# Charge conjugation and the mirror symmetry of the Dirac spectrum

## 1. Premises and conventions

SI units, metric $(+,-,-,-)$, $A^\mu=(\phi/c,\mathbf A)$, $e>0$. A particle of charge $q$ and mass $m$ obeys

$$
i\hbar\,\partial_t\psi=H(q)\psi,\qquad
H(q)=c\,\boldsymbol\alpha\cdot(\mathbf p-q\mathbf A)+\beta M+q\phi,\qquad M=mc^2+S. \tag{1}
$$

- $\phi,\mathbf A,S$ are real functions. $V=q\phi$ is the time component of a four-vector coupling; $S$ is a Lorentz scalar potential and does not contain $q$.
- Dirac representation, in $2\times2$ blocks:

$$
\boldsymbol\alpha=\begin{pmatrix}0&\boldsymbol\sigma\\ \boldsymbol\sigma&0\end{pmatrix},\quad
\beta=\begin{pmatrix}1&0\\0&-1\end{pmatrix},\quad \gamma^0=\beta,\quad \gamma^k=\beta\alpha_k .
$$

- For statements about spectra the fields are static, and $H(q)$, $H(-q)$ are self-adjoint on domains that the maps below carry into each other.

## 2. The conjugation matrix

Let $\varepsilon=i\sigma_2$, a real matrix with $\varepsilon^2=-1$. Since $\sigma_1,\sigma_3$ are real and anticommute with $\sigma_2$, while $\sigma_2^*=-\sigma_2$,

$$
\varepsilon\,\boldsymbol\sigma^*\varepsilon^{-1}=-\boldsymbol\sigma,\qquad
\varepsilon\,\boldsymbol\sigma^*\varepsilon=\boldsymbol\sigma. \tag{2}
$$

Define

$$
U=i\gamma^2=\begin{pmatrix}0&\varepsilon\\-\varepsilon&0\end{pmatrix},\qquad \psi_c=\mathcal C\psi=U\psi^* .
$$

$U$ is real and symmetric, and $U^2=1$. Hence $\mathcal C$ is antiunitary and $\mathcal C^2=1$. Block multiplication with (2) gives

$$
U\boldsymbol\alpha^*U=\begin{pmatrix}0&\varepsilon\boldsymbol\sigma^*\varepsilon\\ \varepsilon\boldsymbol\sigma^*\varepsilon&0\end{pmatrix}=\boldsymbol\alpha,\qquad
U\beta^*U=\begin{pmatrix}\varepsilon^2&0\\0&-\varepsilon^2\end{pmatrix}=-\beta. \tag{3}
$$

**Covariance.** From (3), $U\gamma^{\mu*}U=-\gamma^\mu$. With $\sigma^{\mu\nu}=\tfrac i2[\gamma^\mu,\gamma^\nu]$ the two minus signs in the commutator cancel and the factor $i$ changes sign, so $U\sigma^{\mu\nu*}U=-\sigma^{\mu\nu}$. A proper orthochronous Lorentz transformation acts on spinors through products of $D=\exp(-\tfrac i4\omega_{\mu\nu}\sigma^{\mu\nu})$ with real $\omega_{\mu\nu}$. Then

$$
UD^*U=\exp\!\left(\tfrac i4\omega_{\mu\nu}\,U\sigma^{\mu\nu*}U\right)=D ,
$$

so $\psi\to D\psi$ implies $\psi_c\to UD^*\psi^*=D\psi_c$. The conjugate spinor transforms as a Dirac spinor in every frame.

## 3. The conjugate solves the equation with $q\to-q$

Take the complex conjugate of (1), using $\mathbf p^*=-\mathbf p$:

$$
-i\hbar\,\partial_t\psi^*=\left[c\,\boldsymbol\alpha^*\cdot(-\mathbf p-q\mathbf A)+\beta^*M+q\phi\right]\psi^* .
$$

Multiply by $U$ from the left, insert $U^2=1$ before $\psi^*$ and use (3):

$$
-i\hbar\,\partial_t\psi_c=\left[-c\,\boldsymbol\alpha\cdot(\mathbf p+q\mathbf A)-\beta M+q\phi\right]\psi_c .
$$

Multiply by $-1$:

$$
i\hbar\,\partial_t\psi_c=\left[c\,\boldsymbol\alpha\cdot(\mathbf p+q\mathbf A)+\beta M-q\phi\right]\psi_c=H(-q)\psi_c . \tag{4}
$$

The vector coupling has changed sign; $m$ and $S$ have not. As an operator identity,

$$
\mathcal C\,H(q)\,\mathcal C^{-1}=-H(-q). \tag{5}
$$

**Spectrum.** For real $\lambda$, (5) gives $\mathcal C\,[H(q)-\lambda]\,\mathcal C^{-1}=-[H(-q)+\lambda]$. One bracket has a bounded inverse if and only if the other has. Therefore

$$
\operatorname{spec}H(-q)=-\operatorname{spec}H(q), \tag{6}
$$

for discrete and continuous parts alike. An eigenstate with energy $E$ goes to one with energy $-E$, and its norm is kept.

**Expectation values.** For Hermitian $O$, antiunitarity gives $\langle O\rangle_{\psi_c}=\langle \mathcal C^{-1}O\,\mathcal C\rangle_\psi$. Conjugation leaves $\mathbf r$ and, by (3), the velocity $c\boldsymbol\alpha$ unchanged. It reverses $\mathbf p$. For $\boldsymbol\Sigma=\operatorname{diag}(\boldsymbol\sigma,\boldsymbol\sigma)$, (2) gives $U\boldsymbol\Sigma^*U=-\boldsymbol\Sigma$, so spin is reversed, and with it $\mathbf J=\mathbf r\times\mathbf p+\tfrac\hbar2\boldsymbol\Sigma$.

## 4. Central fields: quantum numbers and radial functions

Let $\mathbf A=0$, $V=V(r)$, $S=S(r)$. Write $\sigma_r=\boldsymbol\sigma\cdot\hat{\mathbf r}$ and $\mathbf L=\mathbf r\times\mathbf p$.

**Spinor harmonics.** Define $\kappa$ by

$$
\boldsymbol\sigma\cdot\mathbf L\,\Omega_{\kappa m_j}=-(\kappa+1)\hbar\,\Omega_{\kappa m_j},\qquad J_z\Omega_{\kappa m_j}=m_j\hbar\,\Omega_{\kappa m_j}.
$$

From $\mathbf L\times\mathbf L=i\hbar\mathbf L$ one has $(\boldsymbol\sigma\cdot\mathbf L)^2=L^2-\hbar\,\boldsymbol\sigma\cdot\mathbf L$. Hence $L^2=\kappa(\kappa+1)\hbar^2$ and

$$
J^2=L^2+\hbar\,\boldsymbol\sigma\cdot\mathbf L+\tfrac34\hbar^2=(\kappa^2-\tfrac14)\hbar^2 ,
$$

so $\kappa$ fixes $l$ and $j=|\kappa|-\tfrac12$. The coupling of $l$ with spin $\tfrac12$ contains each $(j,m_j)$ once, so $\Omega_{\kappa m_j}$ is unique up to a phase.

**Reversal of $\kappa$.** Because $\hat{\mathbf r}\cdot\mathbf L=0$ and $\mathbf L\times\hat{\mathbf r}+\hat{\mathbf r}\times\mathbf L=2i\hbar\hat{\mathbf r}$,

$$
\{\boldsymbol\sigma\cdot\mathbf L,\sigma_r\}=i\boldsymbol\sigma\cdot(2i\hbar\hat{\mathbf r})=-2\hbar\sigma_r
\quad\Rightarrow\quad \{\boldsymbol\sigma\cdot\mathbf L+\hbar,\sigma_r\}=0 .
$$

Thus $\sigma_r$ reverses $\kappa$. It commutes with $\mathbf J$ and has $\sigma_r^2=1$. Fix the relative phase by

$$
\Omega_{-\kappa,m_j}=-\sigma_r\Omega_{\kappa m_j}. \tag{7}
$$

**Radial equations.** From $(\boldsymbol\sigma\cdot\mathbf r)(\boldsymbol\sigma\cdot\mathbf p)=\mathbf r\cdot\mathbf p+i\boldsymbol\sigma\cdot\mathbf L$ follows

$$
\boldsymbol\sigma\cdot\mathbf p=-i\hbar\,\sigma_r\left(\partial_r-\frac{\boldsymbol\sigma\cdot\mathbf L}{\hbar r}\right),
\qquad
\boldsymbol\sigma\cdot\mathbf p\,\frac{u(r)}r\Omega_{\kappa m_j}=\frac{i\hbar}{r}\left(u'+\frac{\kappa}{r}u\right)\Omega_{-\kappa,m_j}. \tag{8}
$$

Insert

$$
\psi=\frac1r\begin{pmatrix} g(r)\,\Omega_{\kappa m_j}\\ i f(r)\,\Omega_{-\kappa,m_j}\end{pmatrix} \tag{9}
$$

into $H\psi=E\psi$. Applying (8) to the lower component with $\kappa\to-\kappa$ and to the upper component gives

$$
f'=\frac{\kappa}{r}f-\frac{E-V-M}{\hbar c}\,g,\qquad
g'=-\frac{\kappa}{r}g+\frac{E-V+M}{\hbar c}\,f. \tag{10}
$$

The coefficients are real, so $g,f$ can be taken real.

**Conjugate of (9).** Let $\Theta\Omega=\varepsilon\Omega^*$. By (2) and $\mathbf L^*=-\mathbf L$, $\Theta$ reverses $\boldsymbol\sigma$ and $\mathbf L$. It therefore keeps $\boldsymbol\sigma\cdot\mathbf L$ and reverses $J_z$. By uniqueness,

$$
\varepsilon\,\Omega_{\kappa m_j}^*=\eta\,\Omega_{\kappa,-m_j},\qquad|\eta|=1 .
$$

For the partner harmonic use (7) and $\varepsilon\sigma_r^*=-\sigma_r\varepsilon$:

$$
\varepsilon\,\Omega_{-\kappa,m_j}^*=-\varepsilon\sigma_r^*\Omega_{\kappa m_j}^*=\sigma_r\,\eta\,\Omega_{\kappa,-m_j}=-\eta\,\Omega_{-\kappa,-m_j}.
$$

Hence

$$
\psi_c=\frac1r\begin{pmatrix}-if\,\varepsilon\Omega^*_{-\kappa,m_j}\\ -g\,\varepsilon\Omega^*_{\kappa m_j}\end{pmatrix}
=\frac{i\eta}{r}\begin{pmatrix} f\,\Omega_{-\kappa,-m_j}\\ i g\,\Omega_{\kappa,-m_j}\end{pmatrix}. \tag{11}
$$

Apart from the constant phase $i\eta$ this has the form (9) with

$$
\boxed{(E,\kappa,m_j,g,f)\ \text{in}\ (V,S)\;\longrightarrow\;(-E,-\kappa,-m_j,f,g)\ \text{in}\ (-V,S)} \tag{12}
$$

**Check in (10).** Replace $E\to-E$, $V\to-V$, $\kappa\to-\kappa$, $g\leftrightarrow f$. The first equation becomes

$$
g'=-\frac\kappa r g-\frac{-(E-V)-M}{\hbar c}f=-\frac\kappa r g+\frac{E-V+M}{\hbar c}f ,
$$

which is the second. The second becomes the first in the same way.

## 5. When one spectrum is symmetric about zero

Equation (6) relates two Hamiltonians. It becomes a symmetry of one Hamiltonian when $H(-q)=H(q)$, which holds for $\phi=0$, $\mathbf A=0$ and arbitrary $S$. A pure scalar potential thus has a spectrum symmetric about $E=0$; for central $S$ the partner states are given by (12) with $V=0$.

A magnetic field can be added. Let

$$
\Gamma=\begin{pmatrix}0&i\\-i&0\end{pmatrix},\qquad \Gamma^\dagger=\Gamma,\quad \Gamma^2=1,\quad \Gamma\boldsymbol\alpha=-\boldsymbol\alpha\Gamma,\quad \Gamma\beta=-\beta\Gamma .
$$

Then

$$
\Gamma\left[c\,\boldsymbol\alpha\cdot(\mathbf p-q\mathbf A)+\beta M+V\right]\Gamma
=-\left[c\,\boldsymbol\alpha\cdot(\mathbf p-q\mathbf A)+\beta M-V\right]. \tag{13}
$$

For $V=0$ the spectrum is symmetric about zero for any static $\mathbf A$ and $S$, at fixed $q$. Combined with (6), the spectra for $q$ and $-q$ then coincide. A nonzero $V$ can remove the symmetry, as the uniform potential below shows.

## 6. Landau levels of electrons and positrons

Set $S=0$, $\mathbf B=B\hat{\mathbf z}$ with $B>0$, and a uniform potential $\phi_0$. Positron levels are the positive-root solutions of (1) with $q=+e$. Let $\boldsymbol\pi=\mathbf p-q\mathbf A$, with $\mathbf A$ independent of $z$ and $A_z=0$, so that $p_z$ is conserved. Then

$$
[\pi_x,\pi_y]=i\hbar q(\partial_xA_y-\partial_yA_x)=i\hbar qB .
$$

**Electron, $q=-e$.** Define $a=(\pi_x-i\pi_y)/\sqrt{2\hbar eB}$. Then

$$
[a,a^\dagger]=\frac{2i[\pi_x,\pi_y]}{2\hbar eB}=1,\qquad
c\,\boldsymbol\sigma\cdot\boldsymbol\pi=\begin{pmatrix}cp_z&c\sqrt{2\hbar eB}\,a\\ c\sqrt{2\hbar eB}\,a^\dagger&-cp_z\end{pmatrix}.
$$

Let $|n\rangle$ be the eigenstates of $a^\dagger a$. For $n\ge1$ the pair (spin up $|n-1\rangle$, spin down $|n\rangle$) is closed under this operator, which acts on it as

$$
h_n=\begin{pmatrix}cp_z&w_n\\ w_n&-cp_z\end{pmatrix},\quad w_n=c\sqrt{2n\hbar eB},\quad h_n^2=c^2p_z^2+w_n^2 .
$$

The Dirac Hamiltonian is then

$$
H_n=-e\phi_0+\begin{pmatrix}mc^2&h_n\\h_n&-mc^2\end{pmatrix}.
$$

The last matrix is traceless and its square is $W_n^2$ times the unit matrix, with

$$
W_n=\sqrt{m^2c^4+c^2p_z^2+2n\hbar eBc^2}. \tag{14}
$$

Its eigenvalues are $\pm W_n$, each twice. For $n=0$ the closed set is spin down $|0\rangle$; $h_0=-cp_z$ is a number, and $\pm W_0$ occur once each. These counts are per orbital state of the Landau level at fixed $p_z$.

**Positron, $q=+e$.** The commutator changes sign, so the lowering operator is $b=(\pi_x+i\pi_y)/\sqrt{2\hbar eB}$. The closed pair is (spin up $|n\rangle$, spin down $|n-1\rangle$) with the same matrix $h_n$, and $n=0$ has spin up. Altogether

$$
E^{(-e)}_{n,\pm}=-e\phi_0\pm W_n,\qquad E^{(+e)}_{n,\pm}=+e\phi_0\pm W_n,\qquad
E^{(+e)}_{n,+}=-E^{(-e)}_{n,-}. \tag{15}
$$

The last relation is (6), level by level. It links the positron state at $-p_z$ to the negative-root electron state at $p_z$. For $n=0$ the spinor part shows the spin reversal directly:

$$
(0,u,0,v)^T\;\xrightarrow{\ \mathcal C\ }\;(v^*,0,-u^*,0)^T .
$$

**Numbers.** Given are $B=$ 5 × 10⁸ T, $\phi_0=$ 20000 V, and $cp_z=$ 100 keV for the electron states. The conjugate positron states have $cp_z=$ −100 keV. The rest energy is $mc^2=$ 511.00 keV, the potential term is $e\phi_0=$ 20.00 keV, and $w_1=$ 243.22 keV. Equations (14) and (15) give, in keV:

| $n$ | $W_n$ | electron, $+$ | electron, $-$ | positron, $+$ | positron, $-$ |
|---|---|---|---|---|---|
| 0 | 520.69 | 500.69 | -540.69 | 540.69 | -500.69 |
| 1 | 574.70 | 554.70 | -594.70 | 594.70 | -554.70 |
| 2 | 624.05 | 604.05 | -644.05 | 644.05 | -604.05 |

In each row the positron $+$ entry is minus the electron $-$ entry, and the positron $-$ entry is minus the electron $+$ entry. Neither charge has a spectrum symmetric about zero: the centres lie at $\mp e\phi_0$. With $\phi_0=0$ both spectra become $\pm W_n$, and electron and positron Landau levels coincide.

Does the mirror relation between the two charges persist as the magnetic field grows? The plot shows the $n=1$ levels against $B$ for $|cp_z|=$ 100 keV, with the potential term raised to $e\phi_0=$ 100 keV to separate the curves. At every $B$ the positron $+$ level is the reflection of the electron $-$ level in $E=0$, and the positron $-$ level that of the electron $+$ level, while neither charge's own pair is symmetric about zero.

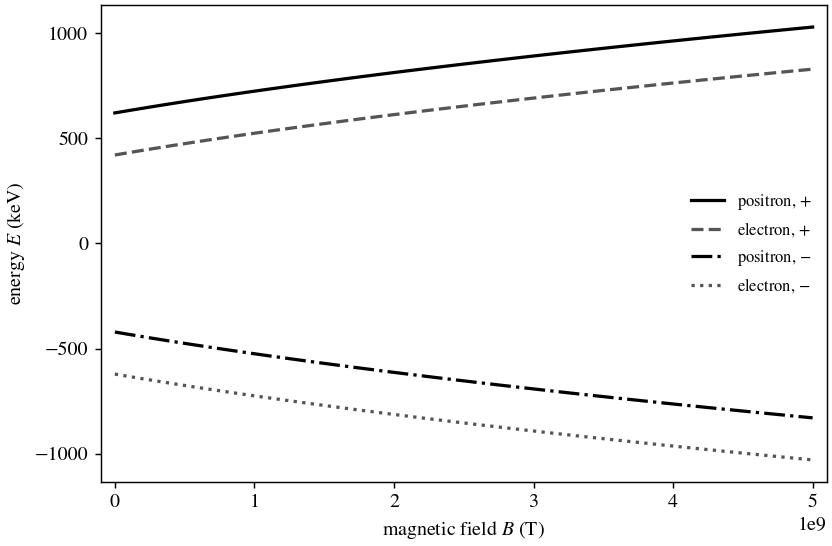

